# Does a constant current mean a constant overdrive?

**Student:** The source follower in a pixel carries a fixed current, so its overdrive $u$ is fixed. The body effect then acts through the threshold and nothing else. What is left to question?

**Lecturer:** The word "so". A fixed current fixes the overdrive if the depletion charge is the same all along the channel. The body effect says that this charge depends on the local potential. Let us first see what your assumption gives.

Take an n-channel transistor in a uniformly doped p-well held at the potential $-B$, with $B=$ 1 V. The gate is at $V_{in}$ and the source at $V_{out}$, both measured from ground. The threshold, measured from gate to source, is

$$V_T=V_{T0}+g\left(s-\sqrt p\right),\qquad s=\sqrt{p+B+V_{out}} .$$

Here $V_{T0}$ is the threshold at zero source-to-well voltage, $p$ is the surface potential of the inverted surface at that voltage, and $g$ is the body coefficient.

**Student:** The well is negative. Shouldn't $B$ be subtracted under the root?

**Lecturer:** The root contains the source-to-well voltage, which is a difference: $V_{out}-(-B)=V_{out}+B$. A negative well adds to the reverse bias.

With $u=V_{in}-V_{out}-V_T$, the transfer curve is

$$V_{in}=V_{out}+V_{T0}+u+g\left(s-\sqrt p\right).$$

Since $ds/dV_{out}=1/(2s)$, its slope is

$$\frac{dV_{in}}{dV_{out}}=1+\frac{g}{2s}+\frac{du}{dV_{out}} .$$

Your assumption removes the last term. The local gain is then

$$A_0=\frac1n,\qquad n=1+\frac{g}{2s}.$$

As the signal lowers $V_{out}$, $s$ falls, $n$ rises and the gain falls.

## Where the assumption enters

**Student:** I can defend dropping that term. In saturation $I=\tfrac12\beta u^2$, and $\beta$ doesn't depend on the output. Constant $I$ gives constant $u$.

**Lecturer:** Then we must derive that square law and watch the depletion charge. I take a gradual channel of fixed length, drift current, constant mobility, and a drain high enough for saturation. Let $V$ be the channel potential measured from the well. It starts at $V_s=V_{out}+B$ at the source.

The surface potential is $p+V$, and the depletion charge per area, divided by the oxide capacitance per area, is $g\sqrt{p+V}$ in magnitude. The inversion charge, divided by the same capacitance, is therefore

$$q(V)=G-(p+V)-g\sqrt{p+V},$$

where $G$ is the gate-to-well voltage minus the flat-band voltage. At the source $q(V_s)=u$, because $V_{T0}$ is the flat-band voltage plus $p+g\sqrt p$. The current is

$$I=\beta\int_{V_s}^{V_p}q\,dV,\qquad q(V_p)=0,$$

with $\beta$ the mobility times the oxide capacitance per area times the width-to-length ratio. The upper limit $V_p$ is the pinch-off potential.

**Student:** And where is my square law?

**Lecturer:** Freeze the root at its source value $s$. Then $q=u-(V-V_s)$, the charge vanishes at $V-V_s=u$, and the integral is $u^2/2$. That is your law. It keeps the body effect from one output level to another, but ignores it from one end of the channel to the other.

## Dropping it

**Student:** Fine, keep the root. Now you have to solve for $u$ at constant current, which looks messy.

**Lecturer:** The slope comes first, and without solving anything. Change $G$ and $V_s$ together so that $I$ stays fixed. Raising $G$ by $dG$ raises $q$ by $dG$ everywhere, which adds $(V_p-V_s)\,dG$ to the integral. Moving the lower limit removes $u\,dV_s$. Moving the upper limit contributes nothing at first order, since $q$ vanishes there. Hence

$$(V_p-V_s)\,dG=u\,dV_s .$$

The well and flat-band voltages are constant, so $dG=dV_{in}$ and $dV_s=dV_{out}$. The gain is

$$A=\frac{dV_{out}}{dV_{in}}=\frac{V_p-V_s}{u}.$$

**Student:** That doesn't resemble $1/n$ at all.

**Lecturer:** Write $r=\sqrt{p+V_p}$, the counterpart of $s$ at pinch-off. Then $V_p-V_s=r^2-s^2$. Subtracting $q(V_p)=0$ from $q(V_s)=u$ gives

$$u=r^2-s^2+g(r-s)=(r-s)(r+s+g).$$

The factor $r-s$ cancels in the ratio:

$$A=\frac{r+s}{r+s+g}=\frac{1}{1+g/(r+s)} .$$

Your formula has $2s$ where this one has $r+s$. Since $r>s$ for any nonzero current, the gain is higher than $1/n$.

**Student:** You've hidden the current in $r$. I can't use that until you tell me what $r$ is.

**Lecturer:** Do the current integral with $y=\sqrt{p+V}$, so that $dV=2y\,dy$:

$$\frac{I}{\beta}=\int_s^r\left(r^2+gr-y^2-gy\right)2y\,dy
=\frac{(r-s)^2}{2}\left[(r+s)^2+\frac{2g}{3}(r+2s)\right].$$

Define $u_0=\sqrt{2I/\beta}$. This is the overdrive your square law assigns to the current, and it is constant by construction. With $d=r-s$,

$$u_0^2=d^2\left[(2s+d)^2+\frac{2g}{3}(3s+d)\right].$$

For small $d$ the bracket tends to $4s^2+2gs=4s^2n$. To first order in $u_0$,

$$d=\frac{u_0}{2s\sqrt n}.$$

Now expand the inverse gain:

$$\frac1A=1+\frac{g}{2s+d}=n-\frac{g\,d}{4s^2}+\dots
=n-\frac{g\,u_0}{8s^3\sqrt n}+\dots$$

Inverting once more gives the first correction to the gain:

$$A=\frac1n+\frac{g\,u_0}{8s^3n^{5/2}}+\dots$$

**Student:** Let me test that against the term I dropped. The correction to $1/A$ should be $du/dV_{out}$. What is $u$?

**Lecturer:** From $u=d\,(2s+d+g)$ and $2s+g=2sn$, the leading term is $u=u_0\sqrt n$. Differentiate with $dn/dV_{out}=-g/(4s^3)$:

$$\frac{du}{dV_{out}}=\frac{u_0}{2\sqrt n}\left(-\frac{g}{4s^3}\right)=-\frac{g\,u_0}{8s^3\sqrt n}.$$

The two routes agree. When the output falls, $n$ rises, and the transistor needs more overdrive to carry the same current.

## Size with the well at negative bias

**Student:** Now the numbers. I suspect this is a lot of algebra for nothing.

**Lecturer:** Take a model pixel. I assume $p=$ 0.8 V, a body coefficient with $g^2=$ 0.25 V, and $u_0=$ 0.2 V. The output is at 1.6 V after reset and at 0.8 V at full signal, and the drain is at 2.8 V. The pinch-off potential after reset is 1.79 V from ground, below the drain, so the transistor is saturated. At full signal it is 0.986 V, also below the drain.

For the last column I solve the equation for $d$ numerically and insert $r+s=2s+d$ in the gain.

| Output (V) | Gain at constant $u$ | With first correction | Full channel integral |
|---|---|---|---|
| 1.6 | 0.88061 | 0.88206 | 0.88202 |
| 0.8 | 0.86577 | 0.86785 | 0.86778 |

At full signal the full integral raises the gain by 0.23 % of its constant-overdrive value. The first correction overstates this rise by 3.2 % of the rise itself.

**Student:** So it is a small change of gain. I calibrate the gain anyway, and a constant factor is not a nonlinearity.

**Lecturer:** A constant factor would drop out, but this one changes with the output. Compare the fall in gain between reset and full signal. At constant overdrive it is 0.0148. With the full integral it is 0.0142. The constant-overdrive formula therefore overstates the fall, and dropping the assumption reduces it by 4.0 %. 

**Student:** Can I see it in volts at the gate?

**Lecturer:** Yes. Between reset and full signal the overdrive rises by 1.77 mV. The gate swing needed for this output swing is smaller by that amount than the constant-overdrive curve predicts, because the gate ends slightly higher than that curve says.

**Student:** One last objection. The negative well bias increases the depletion charge. Your correction comes from depletion charge, so the bias must make it worse.

**Lecturer:** The correction comes from the variation of the slope $n$ along the channel, not from the amount of charge. The charge term $g\sqrt{p+V}$ grows with reverse bias, but its slope flattens. To see the trend for the gain, use $sn=s+g/2$ and rewrite the first correction as

$$\frac{g\,u_0}{8s^3n^{5/2}}=\frac{g\,u_0}{8\sqrt s\,(s+g/2)^{5/2}} .$$

At fixed $g$ and $u_0$ this falls as $s$ grows, and the well bias makes $s$ larger. At full signal, the full integral gives a gain correction of 2.02 parts per thousand with the biased well. With the same well grounded, and the same output and current, it gives 3.75 parts per thousand.

The grounded well needs a larger gain correction than the biased one over the whole output swing, and the gap narrows as the output rises. The curves show $A-1/n$ from the full channel integral, with $p=$ 0.8 V, $g^2=$ 0.25 V and $u_0=$ 0.2 V held fixed.

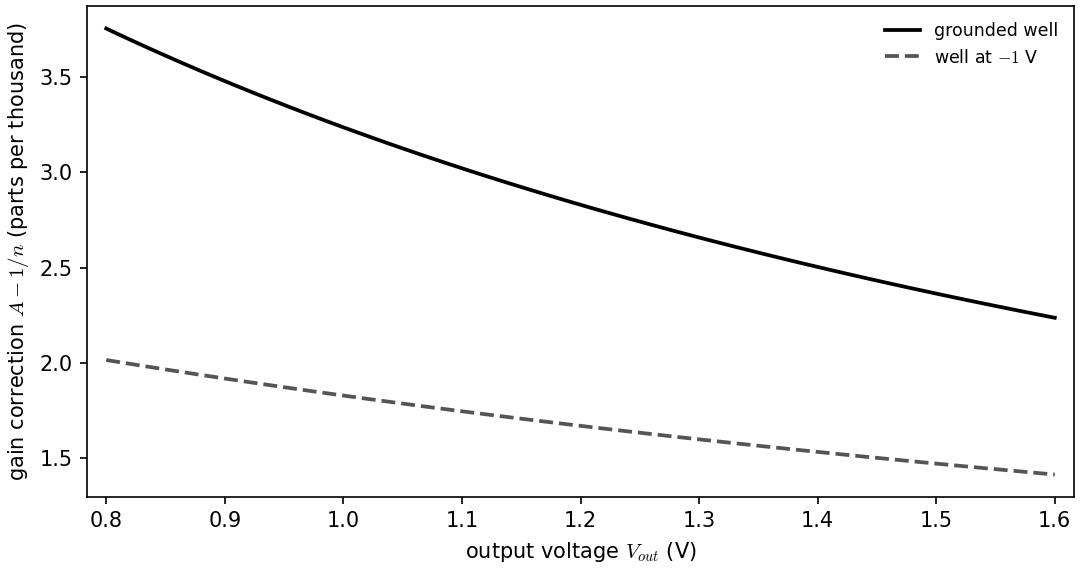

**Student:** Then the bias helps the constant-overdrive formula. And the same expression tells me why the correction reduces the nonlinearity: it is larger at low output, where the uncorrected gain is lower.

**Lecturer:** Yes. The correction lifts the low end of the gain curve more than the high end. In this model, with its constant current, fixed channel length and uniform doping, the complete replacement is $2s\to r+s$: the body effect is evaluated with the mean of the two roots at source and pinch-off, instead of with the source root alone.